# Solution key: hydrogen-free regrowth time

**Question.** A self-implanted amorphous silicon layer of thickness $L=$ 400 nm lies on crystalline silicon and is annealed at 550 °C in moist air. The epitaxial front starts at depth $L$ and moves towards the surface, while hydrogen enters from the surface. Find the time $t_m$ at which the two fronts meet.

**Model and data.** Depth $x$ is measured from the fixed surface, and both fronts start at $t=0$.

- The hydrogen-free regrowth velocity is constant, with the assumed value $v=$ 0.1 nm/s.
- Mobile hydrogen has the assumed diffusivity $D=$ 100 nm²/s.
- The moist air holds the mobile concentration just inside the surface at the assumed value $C_s=$ 10¹⁷ cm⁻³.
- The layer is initially free of hydrogen. Its traps have the assumed density $N_t=$ 10¹⁹ cm⁻³. Each trap captures one atom at once and keeps it.
- The supply is quasi-steady, with $C_s\ll N_t$.

The times below are results of this model.

## Attempt A: WRONG

*This attempt contains an error and reaches a wrong answer.*

Behind the hydrogen front, at depth $x_h$, every trap is full, so the trapped concentration is $N_t$. Put this value at the surface:

$$C_s=N_t \qquad\text{(wrong)}$$

The flux to the front is then $DN_t/x_h$, and filling the traps requires

$$N_t\frac{dx_h}{dt}=\frac{DN_t}{x_h}\quad\Rightarrow\quad x_h^2=2Dt .$$

Setting $\sqrt{2Dt}=L-vt$ gives

$$\sqrt{t_w}=\frac{\sqrt{2D+4vL}-\sqrt{2D}}{2v}.$$

The wrong answer is $t_w=$ 584 s.

## The symptom [2 marks]

The trap density has cancelled from $x_h^2=2Dt$. Doubling $N_t$ would leave the front's path unchanged, although each unit of depth would then capture twice as much hydrogen.

The hydrogen balance fails as well. Along the path $x_h=\sqrt{2Dt}$, the mobile concentration $C_s$ supplies, per unit area,

$$\int_0^t\frac{DC_s}{\sqrt{2Dt'}}\,dt'=C_s\sqrt{2Dt}=C_sx_h ,$$

whereas the filled traps hold $N_tx_h$. The supply covers the fraction $C_s/N_t$ of the demand, here 1.0 percent.

## The faulty line [1 mark]

The faulty line is $C_s=N_t$. Trapped atoms are immobile and carry no flux. The surface value in Fick's law is therefore the mobile concentration $C_s$, while $N_t$ belongs in the storage term.

## Corrected derivation [5 marks]

**Hydrogen front.** Between the surface and $x_h$ the traps are full, and the quasi-steady mobile concentration obeys $d^2C/dx^2=0$. Immediate capture sets $C(x_h)=0$, so

$$C(x)=C_s\left(1-\frac{x}{x_h}\right),\qquad J=\frac{DC_s}{x_h}.$$

This flux fills the traps at the front:

$$N_t\frac{dx_h}{dt}=\frac{DC_s}{x_h}\quad\Rightarrow\quad x_h^2=Bt,\qquad B=\frac{2DC_s}{N_t}.$$

**Meeting.** Beyond $x_h$ there is no hydrogen, so the epitaxial front keeps its velocity $v$ until the fronts meet. Its depth is $L-vt$. With $s=\sqrt{t_m}$,

$$vs^2+\sqrt{B}\,s-L=0 .$$

Since $s$ is positive,

$$\boxed{\sqrt{t_m}=\frac{\sqrt{B+4vL}-\sqrt{B}}{2v}}$$

**Limits.** For $B\to0$ the result becomes $t_m=L/v$, the time for complete regrowth without hydrogen. For $v\to0$ it becomes $t_m=L^2/B$, the time for hydrogen to cross the whole layer.

**Values.** The data give $B=$ 2 nm²/s and $t_m=$ 3200 s. The fronts meet at depth 80 nm, after 320 nm has regrown without hydrogen.

The meeting condition $\sqrt{Bt_m}=L-vt_m$ is the crossing of the two front depths, plotted against time for $L=$ 400 nm, $v=$ 0.1 nm/s and $B=$ 2 nm²/s. The epitaxial front rises steadily towards the surface, while the hydrogen front slows as it goes deeper, so they meet in the shallow part of the layer. Beyond $t_m$ the curves merely continue the two formulas, which no longer describe the regrowth.

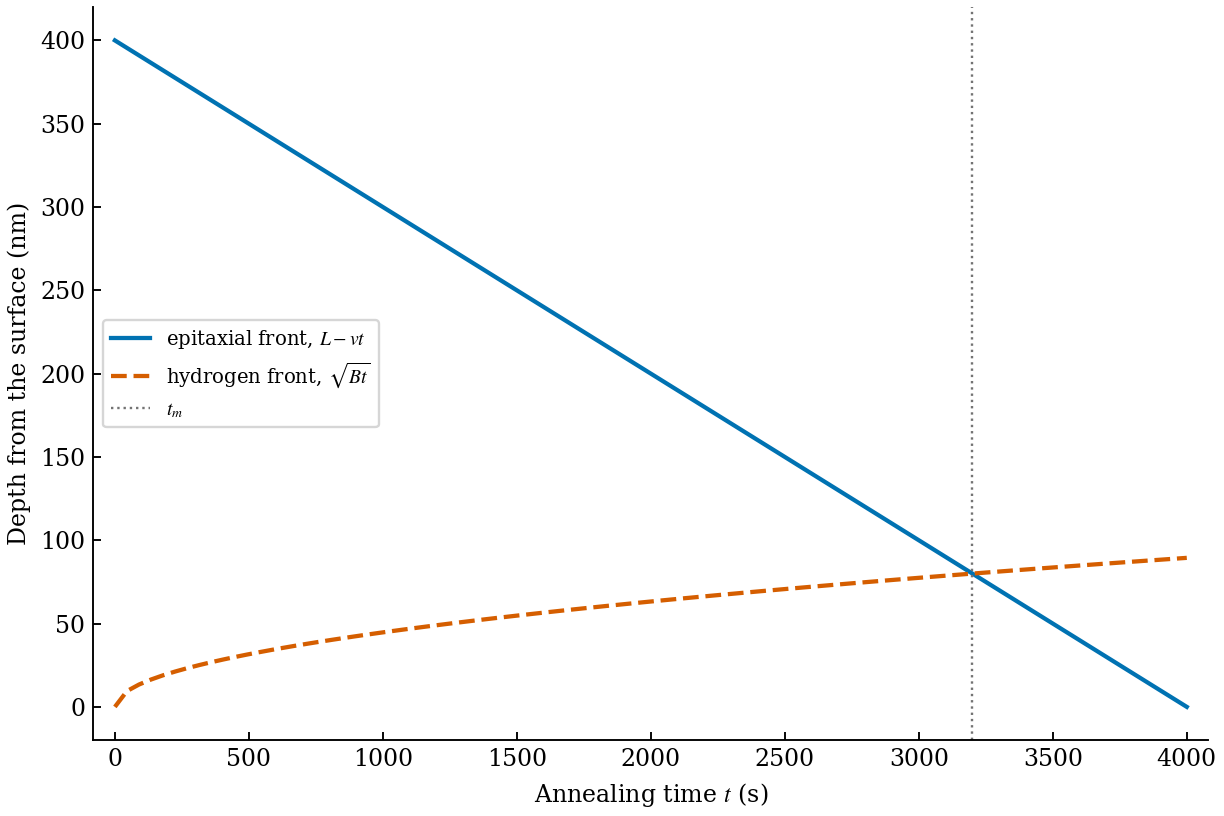

**Check of the quasi-steady premise.** If the mobile concentration instead obeys the full diffusion equation behind the front, Neumann's similarity solution gives $x_h=2\lambda\sqrt{Dt}$ with

$$\sqrt{\pi}\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\frac{C_s}{N_t}.$$

The coefficient $4\lambda^2D$ then replaces $B$. For the assumed data, $B$ exceeds it by 0.33 percent.

## Size of the error [2 marks]

| Quantity | Attempt A (wrong) | Corrected |
|---|---:|---:|
| Coefficient in $x_h^2\propto t$ (nm²/s) | 200 | 2 |
| Meeting time (s) | 584 | 3200 |
| Hydrogen-free regrowth (nm) | 58.4 | 320 |
| Meeting depth (nm) | 342 | 80 |

The slip multiplies $B$ by $N_t/C_s=$ 100. It makes the hydrogen-free time too short by a factor of 5.48, an error of 81.8 percent of the correct time.